\section*{Logarithmic thickness-loss law for electron flood exposure}

\subsection*{Statement}

A resist film is exposed to a uniform flood of electrons of landing energy $E$. The charge dose $Q$ is the magnitude of the incident charge per unit area. Suppose that one incident electron deposits, on average, the energy $w(z)=w_0\exp(-z/L)$ per unit depth in a window $z_1\le z\le z_2$, called the exponential tail, and that the resist switches wherever the deposited energy per unit volume reaches a fixed value $D_c$. Under premises P1--P4 below, the converted material forms one layer that extends from the surface to the depth
\begin{equation}\label{eq:law}
t=L\ln\frac{Q}{Q_0},\qquad Q_0=\frac{eD_c}{w_0},
\end{equation}
where $e$ is the elementary charge. The law holds for the doses that place the lower boundary of this layer in the window:
\begin{equation}\label{eq:range}
Q_0\exp(z_1/L)\le Q<Q_0\exp(z_2/L).
\end{equation}
If a treatment after the exposure removes the fraction $\beta$ of the thickness of the converted material (premise P5), the thickness loss $\Delta h$ obeys
\begin{equation}\label{eq:loss}
\Delta h=\beta L\ln\frac{Q}{Q_0},\qquad \frac{d\,\Delta h}{d\ln Q}=\beta L .
\end{equation}

The slope of converted depth against $\ln Q$ is thus the decay length $L$ of the deposited energy. Three further results complete the law.
\begin{enumerate}
\item For a decreasing deposition profile, a constant slope over a range of doses implies that the profile is exponential over the corresponding depths.
\item A spread of thresholds leaves the slope unchanged, provided that the boundary belonging to each threshold lies in the window.
\item Let the primary electron current decay with an attenuation length $\Lambda$, and let the energy it releases diffuse over a blur length $\lambda$ before being deposited. For $\lambda=0$ the slope equals $\Lambda$. For $0<\lambda<\Lambda$ it tends to $\Lambda$ with increasing depth, and for $\lambda>\Lambda$ it tends to $\lambda$.
\end{enumerate}

\subsection*{Premises and conventions}

The depth $z$ is measured from the surface of the unexposed film and increases into the film. All depths, including $t$, refer to the film before any thickness is lost. Logarithms are natural, and $d/d\ln Q$ means $Q\,d/dQ$, which does not depend on the unit of dose. A prime denotes a derivative with respect to $z$.

\begin{description}
\item[P1, geometry.] The film is flat and homogeneous and occupies $0\le z\le h$. Film and flood are laterally uniform and unbounded, so that mean quantities are functions of depth with no lateral dependence.

\item[P2, additivity.] The electrons arrive at normal incidence with the same energy $E$. The film keeps its composition, density and electric potential during the exposure, so each electron deposits the same mean profile $w(z)$, whatever the number that arrived before it. This profile includes the energy delivered by secondary electrons and by electrons returning from the substrate. The contributions of successive electrons add.

\item[P3, exponential tail.] There are depths $0\le z_1<z_2\le h$ and positive constants $w_0$ and $L$ such that
\begin{equation}\label{eq:tail}
w(z)=w_0\exp(-z/L)\qquad (z_1\le z\le z_2).
\end{equation}
Outside the window the profile has any shape that satisfies
\begin{equation}\label{eq:outside}
w(z)\ge w(z_1)\quad (z<z_1),\qquad w(z)\le w(z_2)\quad (z>z_2).
\end{equation}
The amplitude $w_0$ is the value of the tail extrapolated to the surface and need not equal $w(0)$.

\item[P4, threshold.] The state of the resist at depth $z$ is set by the mean deposited energy density $D(z)$ at that depth, the local dose. The resist is converted where $D(z)\ge D_c$ and unconverted where $D(z)<D_c$. The threshold $D_c>0$ is independent of depth, dose and dose rate.

\item[P5, readout.] A treatment after the exposure reduces the thickness of converted material by a fixed fraction $\beta$, with $0<\beta\le1$, and leaves unconverted material unchanged. Complete removal corresponds to $\beta=1$ and partial shrinkage to $\beta<1$.
\end{description}

\subsection*{Proof of the law}

\paragraph{Step 1: from charge dose to local dose.}
An area $A$ of the surface receives $QA/e$ electrons. By P2 they deposit the energy $(QA/e)\,w(z)\,dz$ between the depths $z$ and $z+dz$. Part of this energy is carried sideways out of the column beneath $A$, but by the lateral uniformity of P1 the same amount enters from neighbouring columns. Division by the volume $A\,dz$ of the slab therefore gives
\begin{equation}\label{eq:dose}
D(z)=\frac{Q}{e}\,w(z).
\end{equation}
Here $Q/e$ is a number per area and $w$ an energy per length, so $D$ is an energy per volume. A change of $Q$ rescales the local dose by the same factor at every depth.

\paragraph{Step 2: the converted region is a single layer.}
Let $Q_{\min}$ and $Q_{\max}$ be the doses at which the local dose equals $D_c$ at the upper and the lower edge of the window. By \eqref{eq:dose} and \eqref{eq:tail}, with $Q_0=eD_c/w_0$,
\begin{equation}\label{eq:edges}
Q_{\min}=\frac{eD_c}{w(z_1)}=Q_0\exp(z_1/L),\qquad
Q_{\max}=\frac{eD_c}{w(z_2)}=Q_0\exp(z_2/L).
\end{equation}
The range \eqref{eq:range} is $Q_{\min}\le Q<Q_{\max}$, and for such a dose
\begin{equation}
D(z_1)\ge D_c>D(z_2).
\end{equation}
In the window $D$ is continuous, so by the intermediate value theorem there is a depth $t$ with $z_1\le t<z_2$ and
\begin{equation}\label{eq:front}
\frac{Q}{e}\,w(t)=D_c .
\end{equation}
Since $D$ is strictly decreasing in the window, this depth is unique there, with $D\ge D_c$ on $z_1\le z\le t$ and $D<D_c$ on $t<z\le z_2$. Above the window the first condition of \eqref{eq:outside} gives $D(z)\ge D(z_1)\ge D_c$, so that material is converted. Below the window the second condition gives $D(z)\le D(z_2)<D_c$, so that material is unconverted. By P4 the converted region is the layer $0\le z\le t$. Its lower boundary is called the front.

\paragraph{Step 3: position of the front.}
The front lies in the window, so \eqref{eq:tail} may be inserted into \eqref{eq:front}:
\begin{equation}
\frac{Qw_0}{e}\exp(-t/L)=D_c
\quad\Longrightarrow\quad
\exp(t/L)=\frac{Qw_0}{eD_c}=\frac{Q}{Q_0}.
\end{equation}
Taking the logarithm and multiplying by $L$ gives $t=L\ln(Q/Q_0)$, which proves \eqref{eq:law} in the range \eqref{eq:range}.

\paragraph{Step 4: the slope.}
Neither $L$ nor $Q_0$ depends on $Q$, by P2 and P4. For two doses $Q$ and $rQ$ in the range, $Q_0$ cancels from the difference of the depths:
\begin{equation}\label{eq:slope}
t(rQ)-t(Q)=L\ln r,\qquad \frac{dt}{d\ln Q}=L .
\end{equation}
Each doubling of the dose advances the front by $L\ln2$, and each factor of ten by $L\ln10$. The slope can be found without knowledge of $D_c$ or $w_0$.

The slope is also unaffected by a constant factor in the dose scale and by a constant offset in the depth scale. If the true dose is $\kappa$ times the indicated dose $Q_{\mathrm{ind}}$, and the indicated depth is $t+t_{\mathrm{off}}$, then
\begin{equation}
t+t_{\mathrm{off}}=L\ln\frac{Q_{\mathrm{ind}}}{(Q_0/\kappa)\exp(-t_{\mathrm{off}}/L)} .
\end{equation}
Both errors are absorbed in the intercept.

\paragraph{Step 5: thickness loss.}
By P5 the converted layer is left with the thickness $(1-\beta)t$, and the unconverted layer keeps the thickness $h-t$. The remaining film has the thickness
\begin{equation}
(1-\beta)t+(h-t)=h-\beta t ,
\end{equation}
so $\Delta h=\beta t$. Inserting \eqref{eq:law} proves \eqref{eq:loss}. For $\beta=1$ the thickness loss is the converted depth. For $\beta<1$ the slope of the thickness loss must be divided by $\beta$ to give $L$.

\paragraph{Step 6: the intercept.}
Let $f$ be the mean fraction of the landing energy that is deposited inside the window. Integration of \eqref{eq:tail} gives
\begin{equation}
fE=\int_{z_1}^{z_2}w\,dz=w_0L\left[\exp(-z_1/L)-\exp(-z_2/L)\right].
\end{equation}
Solving for $w_0$ and substituting into $Q_0=eD_c/w_0$ yields
\begin{equation}
Q_0=\frac{eD_cL}{fE}\left[\exp(-z_1/L)-\exp(-z_2/L)\right].
\end{equation}
If the exponential extends from the surface through a semi-infinite film, then $z_1=0$, $z_2\to\infty$, and $f$ is the whole absorbed fraction $\eta$ of the incident energy. In that case
\begin{equation}\label{eq:pure}
Q_0=\frac{eD_cL}{\eta E}.
\end{equation}
For $z_1=0$, equation \eqref{eq:edges} gives $Q_{\min}=Q_0$, and $Q_0$ is the dose at which the surface switches. For $z_1>0$ it gives $Q_{\min}>Q_0$. The intercept then lies outside the range \eqref{eq:range} and is the dose at which the extrapolated straight line reaches zero depth.

\subsection*{The converse}

Keep P1, P2, P4 and the conditions \eqref{eq:outside}, but replace the exponential in the window by any positive, continuously differentiable profile with $w'<0$. The argument of Step 2 rests on continuity and strict decrease, so for $eD_c/w(z_1)\le Q<eD_c/w(z_2)$ the converted region is still one layer, with its front given by \eqref{eq:front}. Because $w'\ne0$, the inverse function theorem makes $t$ a differentiable function of $Q$. The logarithmic derivative of \eqref{eq:front} is
\begin{equation}
1+\frac{w'(t)}{w(t)}\,\frac{dt}{d\ln Q}=0 ,
\end{equation}
and therefore
\begin{equation}\label{eq:local}
\frac{dt}{d\ln Q}=\ell(t),\qquad \ell(z)=-\frac{w(z)}{w'(z)} .
\end{equation}
The slope at a given dose is the local decay length $\ell$ of the profile at the front.

If the slope has a constant value $L$ over a range of doses, then $w'=-w/L$ at all depths through which the front passes in that range. The solution of this differential equation is $w=w_0\exp(-z/L)$. A straight segment in the plot of $t$ against $\ln Q$ thus implies an exponential profile between the depths at its two ends, which is the first of the further results.

\subsection*{A spread of thresholds}

Return to P3, and replace the single threshold of P4 by a distribution. The resist is taken to be a fine mixture of parts that receive the same local dose $D(z)$ but switch at different values $D_c$. Their volume fractions are described by a normalised density $\rho(D_c)$, which is the same at every depth and vanishes outside an interval $0<D_a\le D_c\le D_b$. With $\Theta$ the unit step function, the converted volume fraction at depth $z$ and the converted volume per unit area are
\begin{equation}
c(z)=\int_{D_a}^{D_b}\rho(D_c)\,\Theta\bigl(D(z)-D_c\bigr)\,dD_c,\qquad
\bar t=\int_0^h c(z)\,dz .
\end{equation}
Applied to the converted volume, P5 gives $\Delta h=\beta\bar t$.

The integrand is non-negative, so the order of the two integrations may be exchanged. At fixed $D_c$, the integral of the step function over $z$ is the thickness converted for that threshold. It is given by \eqref{eq:law} for every threshold in the interval when
\begin{equation}\label{eq:spreadrange}
\frac{eD_b}{w(z_1)}\le Q<\frac{eD_a}{w(z_2)} ,
\end{equation}
a range that is non-empty if $D_b/D_a<\exp[(z_2-z_1)/L]$. For these doses
\begin{equation}
\bar t=L\int_{D_a}^{D_b}\rho(D_c)\ln\frac{Qw_0}{eD_c}\,dD_c=L\ln\frac{Qw_0}{eD_g},
\end{equation}
where the normalisation of $\rho$ has been used and $D_g$ is the geometric mean threshold, defined by
\begin{equation}
\ln\frac{D_g}{D_a}=\int_{D_a}^{D_b}\rho(D_c)\ln\frac{D_c}{D_a}\,dD_c .
\end{equation}
In the range \eqref{eq:spreadrange} the law keeps its form and its slope, with $D_g$ in place of $D_c$. This is the second of the further results.

\subsection*{Decay length, attenuation length and blur}

To relate the decay of the deposited energy to that of the electron current, P3 is replaced by a transport model, while P1, P2 and the single threshold of P4 are kept. Film and substrate are given the same transport parameters, so that they form a half-space $z\ge0$.

\begin{description}
\item[M1, primary stream.] A fraction $\eta$ of the incident electrons enters a stream directed into the film, and the rest are reflected without depositing energy. An electron of the stream keeps its energy $E$ until it is removed from the stream, and releases all of it at that depth. The probability of removal in a depth interval $dz$ is $dz/\Lambda$, with constant $\Lambda$.

\item[M2, blur.] The released energy is carried by secondary electrons. It diffuses with a constant diffusivity $K$, is deposited at a constant rate $1/\tau$ per unit of mobile energy, and does not cross the surface. The blur length is defined as $\lambda=\sqrt{K\tau}$.
\end{description}

\paragraph{The source.}
Let $n(z)$ be the number of stream electrons that reach depth $z$ per incident electron. By M1, $n'=-n/\Lambda$ and $n(0)=\eta$, so $n=\eta\exp(-z/\Lambda)$. Thus $\Lambda$ is the attenuation length of the primary current. The energy released per unit depth and per incident electron is
\begin{equation}\label{eq:source}
s(z)=-En'(z)=\frac{\eta E}{\Lambda}\exp(-z/\Lambda).
\end{equation}
Without blur the energy is deposited where it is released, and $w=s$. Then P3 holds with $z_1=0$ and $L=\Lambda$, the intercept is \eqref{eq:pure}, and the slope measures the electron attenuation length.

\paragraph{The blurred profile.}
Let $u(z,\theta)$ be the mobile energy per unit depth at the time $\theta$ after its release. By M2,
\begin{equation}
\frac{\partial u}{\partial\theta}=Ku''-\frac{u}{\tau},\qquad u(z,0)=s(z),\qquad u'(0,\theta)=0 ,
\end{equation}
and the deposited profile is $w=\tau^{-1}\int_0^\infty u\,d\theta$. Integrate the equation over all times. The left side gives $-s$, because the mobile energy decays to zero, and the right side gives $K\tau w''-w$. Hence
\begin{equation}\label{eq:ode}
w-\lambda^2w''=s,\qquad w'(0)=0,\qquad w\to0\quad(z\to\infty).
\end{equation}

Take $\lambda\ne\Lambda$. The trial function $C_1\exp(-z/\Lambda)$ solves the differential equation with the source \eqref{eq:source} if $C_1(1-\lambda^2/\Lambda^2)=\eta E/\Lambda$. The homogeneous solution that vanishes at large depth is $C_2\exp(-z/\lambda)$. The surface condition requires $C_1/\Lambda+C_2/\lambda=0$, so $C_2=-C_1\lambda/\Lambda$. The sum of the two terms is
\begin{equation}\label{eq:profile}
w(z)=\frac{\eta E}{\Lambda^2-\lambda^2}\left[\Lambda\exp(-z/\Lambda)-\lambda\exp(-z/\lambda)\right].
\end{equation}
Its integral over the half-space is $\eta E$, as conservation of energy requires. Its derivative,
\begin{equation}\label{eq:deriv}
w'(z)=-\frac{\eta E}{\Lambda^2-\lambda^2}\left[\exp(-z/\Lambda)-\exp(-z/\lambda)\right],
\end{equation}
is negative for $z>0$, because the bracket has the same sign as $\Lambda^2-\lambda^2$. The profile therefore falls monotonically from $w(0)=\eta E/(\Lambda+\lambda)$ towards zero, and \eqref{eq:front} and \eqref{eq:local} apply at every positive depth in the film. Conversion begins at the surface, at the dose
\begin{equation}\label{eq:onset}
Q_{\mathrm{on}}=\frac{eD_c}{w(0)}=\frac{eD_c(\Lambda+\lambda)}{\eta E}.
\end{equation}

\paragraph{The tail.}
Let $\lambda<\Lambda$, and define a positive length $b$ by $1/b=1/\lambda-1/\Lambda$. Factoring the slower exponential out of \eqref{eq:profile} gives
\begin{equation}
w(z)=w_0\exp(-z/\Lambda)\,[1-\varepsilon(z)],\qquad
\varepsilon(z)=\frac{\lambda}{\Lambda}\exp(-z/b),
\end{equation}
with the tail amplitude and the corresponding intercept
\begin{equation}\label{eq:amp}
w_0=\frac{\eta E\Lambda}{\Lambda^2-\lambda^2},\qquad
Q_0=\frac{eD_c(\Lambda^2-\lambda^2)}{\eta E\Lambda}.
\end{equation}
Comparison with \eqref{eq:onset} shows that $Q_0=(1-\lambda/\Lambda)\,Q_{\mathrm{on}}$, so the intercept lies below the onset dose. The logarithm of the front condition \eqref{eq:front} now reads
\begin{equation}\label{eq:full}
t=\Lambda\ln\frac{Q}{Q_0}+\Lambda\ln[1-\varepsilon(t)] .
\end{equation}
The first term is the law \eqref{eq:law} with $L=\Lambda$. The second is negative and tends to zero with depth, so the front approaches the straight line from the shallow side.

Dividing \eqref{eq:profile} by \eqref{eq:deriv} and changing the sign gives the slope at the depth $z$:
\begin{equation}\label{eq:ell}
\ell(z)=\frac{\Lambda-\lambda\exp(-z/b)}{1-\exp(-z/b)}
=\Lambda+\frac{\Lambda-\lambda}{\exp(z/b)-1}.
\end{equation}
It exceeds $\Lambda$ and decreases monotonically towards it. For a chosen tolerance $\delta>0$, the condition $\ell\le(1+\delta)\Lambda$ is equivalent to $\exp(z/b)-1\ge(1-\lambda/\Lambda)/\delta$, that is, to
\begin{equation}\label{eq:zdelta}
z\ge z_\delta=b\ln\left(1+\frac{1-\lambda/\Lambda}{\delta}\right).
\end{equation}
The depth $z_\delta$ marks the beginning of the exponential tail at that tolerance.

The profile \eqref{eq:profile} is unchanged when $\Lambda$ and $\lambda$ are exchanged. For $\lambda>\Lambda$ the same argument therefore gives a slope that tends to $\lambda$, which completes the third of the further results. By this symmetry the curve of depth against dose cannot tell which of the two lengths is the larger. Reading the slope of the tail as the electron attenuation length requires the premise $\lambda<\Lambda$.

\subsection*{Fitting the tail}

Let $N\ge2$ distinct doses $Q_i$ give the depths $t_i$, and put $x_i=\ln(Q_i/Q_*)$ with any reference dose $Q_*$. Angle brackets denote means over the $N$ points. The least-squares straight line passes through the point $(\langle x\rangle,\langle t\rangle)$, and its slope and intercept dose are
\begin{equation}\label{eq:fit}
L_{\mathrm{fit}}=\frac{\sum_i(x_i-\langle x\rangle)\,t_i}{\sum_i(x_i-\langle x\rangle)^2},\qquad
Q_{\mathrm{fit}}=Q_*\exp\left(\langle x\rangle-\frac{\langle t\rangle}{L_{\mathrm{fit}}}\right).
\end{equation}
For depths that obey \eqref{eq:law}, these expressions return $L$ and $Q_0$.

For depths that obey \eqref{eq:full}, use the identity $\sum_{i<j}(x_j-x_i)(t_j-t_i)=N\sum_i(x_i-\langle x\rangle)t_i$, which follows by expanding the products, and the same identity with $x$ in place of $t$. They give
\begin{equation}
L_{\mathrm{fit}}=\frac{\sum_{i<j}(x_j-x_i)^2\,m_{ij}}{\sum_{i<j}(x_j-x_i)^2},\qquad
m_{ij}=\frac{t_j-t_i}{x_j-x_i}.
\end{equation}
The fitted slope is a mean of the chord slopes $m_{ij}$ with positive weights. By the mean value theorem and \eqref{eq:local}, each chord slope equals $\ell$ at some depth between $t_i$ and $t_j$. If all the depths are at least $z_\delta$, equations \eqref{eq:ell} and \eqref{eq:zdelta} then give
\begin{equation}\label{eq:bound}
\Lambda<L_{\mathrm{fit}}\le(1+\delta)\Lambda .
\end{equation}

Suppose further that the depth readings carry independent errors of zero mean and standard deviation $\sigma$, and that the doses carry none. Since $L_{\mathrm{fit}}$ is linear in the $t_i$, its variance is $\sigma^2/\sum_i(x_i-\langle x\rangle)^2$. For doses in a geometric progression of ratio $r>1$, one has $x_i-\langle x\rangle=[i-(N+1)/2]\ln r$, and the sum of squares is $N(N^2-1)(\ln r)^2/12$. The standard deviation of the fitted slope is then
\begin{equation}\label{eq:sigma}
\sigma_L=\frac{\sigma}{\ln r}\sqrt{\frac{12}{N(N^2-1)}} .
\end{equation}

\subsection*{Numerical illustration}

Electrons of energy $E=250$~eV flood a model zirconium-based resist that obeys P1, P2, P4, P5, M1 and M2. Its parameters are all assumed, and the results belong to this model. They are a film thickness $h=20$~nm, an absorbed fraction $\eta=0.8$, an attenuation length $\Lambda=2$~nm, a blur length $\lambda=0.5$~nm and a threshold $D_c=50$~eV/nm$^3$. The converted material is assumed to be removed completely, so that $\beta=1$ and $\Delta h=t$.

Equation \eqref{eq:amp} gives the tail amplitude $w_0=107$~eV/nm and the intercept $Q_0=7.51$~$\mu$C/cm$^2$. By \eqref{eq:onset}, thickness loss begins at the higher dose $Q_{\mathrm{on}}=10.0$~$\mu$C/cm$^2$. The length $b$ is 0.667~nm, and for the tolerance $\delta=0.01$ equation \eqref{eq:zdelta} places the beginning of the tail at $z_\delta=2.89$~nm.

The table lists five doses, each twice the preceding one. The second column is the logarithmic law with $L=\Lambda$. The third is the root of the front condition \eqref{eq:front} for the full profile \eqref{eq:profile}, and the fourth is the slope \eqref{eq:ell} at that root.

\begin{center}
\begin{tabular}{cccc}
\hline
$Q$ ($\mu$C/cm$^2$) & $\Lambda\ln(Q/Q_0)$ (nm) & $t$ (nm) & $\ell(t)$ (nm)\\
\hline
40 & 3.345 & 3.342 & 2.010\\
80 & 4.732 & 4.731 & 2.001\\
160 & 6.118 & 6.118 & 2.000\\
320 & 7.504 & 7.504 & 2.000\\
640 & 8.890 & 8.890 & 2.000\\
\hline
\end{tabular}
\end{center}

All five fronts lie deeper than $z_\delta$ and inside the film. The law predicts an additional loss of $\Lambda\ln2=1.39$~nm for each doubling of the dose. By contrast, the first doubling above the onset, from $Q_{\mathrm{on}}$ to $2Q_{\mathrm{on}}$, moves the front from the surface to 1.93~nm. This interval lies above the tail, and its chord slope of 2.79~nm exceeds $(1+\delta)\Lambda$.

The plot below shows the depth of the front against the dose on a logarithmic axis for $\Lambda=2$~nm and $\lambda=0.5$~nm, with the five tabulated fronts marked. The straight line of the law starts at $Q_0=7.51$~$\mu$C/cm$^2$, whereas the front of the full profile stays at the surface until $Q_{\mathrm{on}}=10.0$~$\mu$C/cm$^2$, then advances steeply and approaches the line from the shallow side. Beyond $z_\delta=2.89$~nm the two curves practically coincide, and the slope is the attenuation length to within the tolerance $\delta$.

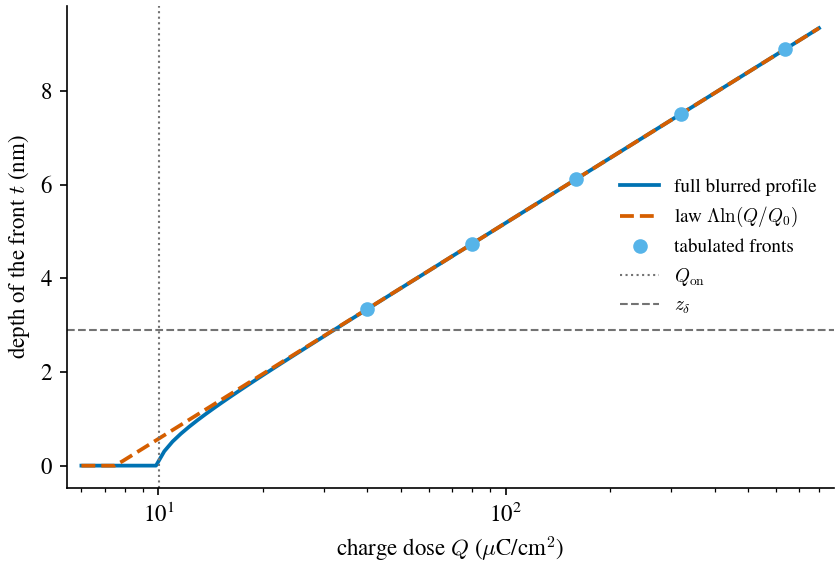

The fit \eqref{eq:fit} to the five depths of the third column gives $L_{\mathrm{fit}}=2.001$~nm, within the bound \eqref{eq:bound}, and $Q_{\mathrm{fit}}=7.52$~$\mu$C/cm$^2$. With an assumed reading error $\sigma=0.1$~nm, equation \eqref{eq:sigma} with $N=5$ and $r=2$ gives $\sigma_L=0.046$~nm, which is larger than the limit $\delta\Lambda=0.020$~nm on the bias from blur. The slope of thickness loss against $\ln Q$ in the fitted tail thus returns the attenuation length of the model as 2.00~nm, with a standard deviation of 0.05~nm.